# Recovering gate-length limits from the devices that passed

## Question

I am centring the gate length of a transistor between two limits. Devices with too short a gate fail the leakage test, and devices with too long a gate fail the speed test. The individual readings are gone, and this summary is left. Its values are made up for the exercise, with the mean of the passing devices rounded to 0.01 nm.

| Quantity | Value |
|---|---|
| Mean gate length of the process, $m$ | 30 nm |
| Standard deviation of the process, $\sigma$ | 2 nm |
| Devices tested, $N$ | 4000 |
| Devices passing both tests | 2921 |
| Mean gate length of the passing devices, $m_{\rm pass}$ | 30.49 nm |

Can I recover the two length limits, with their errors? And should I simply move the process mean to $m_{\rm pass}$?

## Answer

Yes to the first question. As to the second, that move raises the yield but stops short of the optimum.

I take the gate lengths as independent Gaussian draws, with $m$ and $\sigma$ known. A device passes exactly when its length $L$ obeys $a\le L\le b$. The leakage limit $a$ and the speed limit $b$ are the unknowns, and they stay fixed when $m$ is moved.

### What the passing mean tells you

Start with any number of Gaussian parameters $x$, with density $p(x;m)$, an invertible covariance $C$ independent of $m$, and a fixed acceptance region $A$ with yield $Y>0$. Differentiating the Gaussian exponent gives

$$\nabla_m p = C^{-1}(x-m)\,p .$$

The Gaussian tails permit differentiation under the integral, so

$$\nabla_m Y=\int_A C^{-1}(x-m)\,p\,dx = Y\,C^{-1}(m_{\rm pass}-m).$$

At an interior optimum the gradient vanishes, hence $m=m_{\rm pass}$ there, with $m_{\rm pass}$ evaluated at that same optimum.

For one gate length, $C=\sigma^2$. Your estimated yield is 0.7302, so the slope is 0.0895 per nm. It is positive: a longer mean gate raises the yield.

### Solving for the limits

Let $\varphi$ and $\Phi$ be the standard normal density and distribution function, and define

$$\alpha=\frac{a-m}{\sigma},\qquad \beta=\frac{b-m}{\sigma},\qquad g=\frac{Y(m_{\rm pass}-m)}{\sigma}.$$

Integrating the density and its first moment between the limits gives two equations for two unknowns:

$$Y=\Phi(\beta)-\Phi(\alpha),\qquad g=\varphi(\alpha)-\varphi(\beta).$$

Since $\varphi'(z)=-z\varphi(z)$, their differentials are

$$dY=\varphi(\beta)\,d\beta-\varphi(\alpha)\,d\alpha,\qquad dg=\beta\varphi(\beta)\,d\beta-\alpha\varphi(\alpha)\,d\alpha .$$

Eliminating one unknown at a time yields

$$d\alpha=\frac{dg-\beta\,dY}{(\beta-\alpha)\varphi(\alpha)},\qquad d\beta=\frac{dg-\alpha\,dY}{(\beta-\alpha)\varphi(\beta)} .$$

At fixed $Y$, therefore, $g$ rises strictly with $\alpha$. The data admit at most one pair of limits.

To find it, try the branch $\beta>0$. The second equation becomes

$$\beta=\sqrt{-2\ln\!\left(e^{-\alpha^2/2}-\sqrt{2\pi}\,g\right)} .$$

Inserting this in the yield equation leaves one equation for $\alpha$. Your data give $g=$ 0.1789, and the numerical root is $\alpha=$ −0.7927, with $\beta=$ 1.591. By the uniqueness just shown, no other branch needs searching. Converting back with $a=m+\sigma\alpha$ and $b=m+\sigma\beta$:

- leakage limit: $a=$ 28.41 nm
- speed limit: $b=$ 33.18 nm

### How the data errors carry through

Let $I=1$ for a passing device and $I=0$ otherwise, and let $z=(L-m)/\sigma$. The estimated $Y$ is the sample mean of $I$, and the estimated $g$ is the sample mean of $Iz$. Integration by parts gives

$$S=\langle Iz^2\rangle=Y+\alpha\varphi(\alpha)-\beta\varphi(\beta).$$

Because $I^2=I$, the sampling covariance of $(Y,g)$ is

$$V=\frac1N\begin{pmatrix}Y(1-Y)&g(1-Y)\\ g(1-Y)&S-g^2\end{pmatrix}.$$

The differentials above form the matrix

$$K=\frac{1}{\beta-\alpha}\begin{pmatrix}-\beta/\varphi(\alpha)&1/\varphi(\alpha)\\-\alpha/\varphi(\beta)&1/\varphi(\beta)\end{pmatrix}.$$

To first order in the errors, the covariance of $(\alpha,\beta)$ is $W=KVK^{\mathsf T}$. Evaluated at the estimates, its diagonal gives standard errors of 0.036 nm for $a$ and 0.082 nm for $b$. The speed limit is the less certain one.

**Rounding.** The passing mean can be off by up to $\rho=$ 0.005 nm. This changes $g$ by up to $Y\rho/\sigma$, and so shifts $a$ by up to $Y\rho/[(\beta-\alpha)\varphi(\alpha)]=$ 0.0053 nm and $b$ by up to $Y\rho/[(\beta-\alpha)\varphi(\beta)]=$ 0.014 nm. Both shifts are smaller than the corresponding sampling errors.

**An error in $\sigma$.** The sampling errors above take $\sigma$ as known. If it is wrong by $d\sigma$ while the other data stand, then $dg=-g\,d\sigma/\sigma$, and

$$\frac{da}{d\sigma}=\alpha-\frac{g}{(\beta-\alpha)\varphi(\alpha)},\qquad \frac{db}{d\sigma}=\beta-\frac{g}{(\beta-\alpha)\varphi(\beta)} .$$

These slopes are −1.05 and 0.924. The limits move in opposite directions, and their midpoint moves by −0.063 nm per nm of error in $\sigma$.

### Where to put the process mean

The slope vanishes when $\varphi(\alpha)=\varphi(\beta)$. With $\alpha<\beta$, this means $\beta=-\alpha$, so the optimum is the midpoint

$$m_*=\frac{a+b}{2}.$$

It is a maximum, since the slope is positive for $m<m_*$ and negative for $m>m_*$. The error of the midpoint must include the covariance of the two limits:

$$s(m_*)=\frac{\sigma}{2}\sqrt{W_{\alpha\alpha}+2W_{\alpha\beta}+W_{\beta\beta}} .$$

Your data give $m_*=$ 30.80 nm, with a standard error of 0.045 nm. The present mean lies more than ten standard errors below it.

Now compare $m_*$ with the passing mean. For $m<m_*$, the densities at equal distances $t>0$ on either side of the midpoint have the ratio

$$\frac{p(m_*+t)}{p(m_*-t)}=\exp\!\left[-\frac{2t(m_*-m)}{\sigma^2}\right]<1 .$$

The passing population therefore leans towards the short side, and $m_{\rm pass}<m_*$. The positive slope gives $m_{\rm pass}>m$. Together,

$$m<m_{\rm pass}<m_* .$$

With the inferred limits and unchanged $\sigma$, the three choices compare as follows:

| Process mean | Predicted yield |
|---|---|
| Present mean, 30 nm | 0.730 |
| Present passing mean, 30.49 nm | 0.761 |
| Midpoint, 30.80 nm | 0.767 |

The last entry is $Y_*=2\Phi(h)-1$ with $h=(\beta-\alpha)/2$. Its differential is $dY_*=\varphi(h)(d\beta-d\alpha)$, so its standard error is

$$s(Y_*)=\varphi(h)\sqrt{W_{\alpha\alpha}-2W_{\alpha\beta}+W_{\beta\beta}}=$$ 0.0088.

So set the process mean to 30.80 nm. The equality $m=m_{\rm pass}$ identifies the optimum once you are there; the passing mean measured elsewhere gives the uphill direction, while the midpoint of the inferred limits gives the destination.

The plot below shows the predicted yield against the process mean, with the limits held at $a=$ 28.41 nm and $b=$ 33.18 nm and with $\sigma=$ 2 nm. Moving from the present mean to the present passing mean gains most of the available yield, and the curve then flattens towards its maximum at $m_*$.

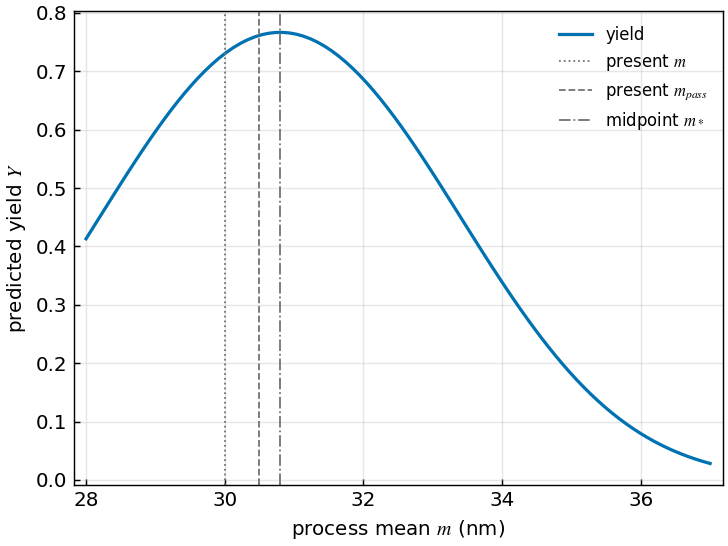

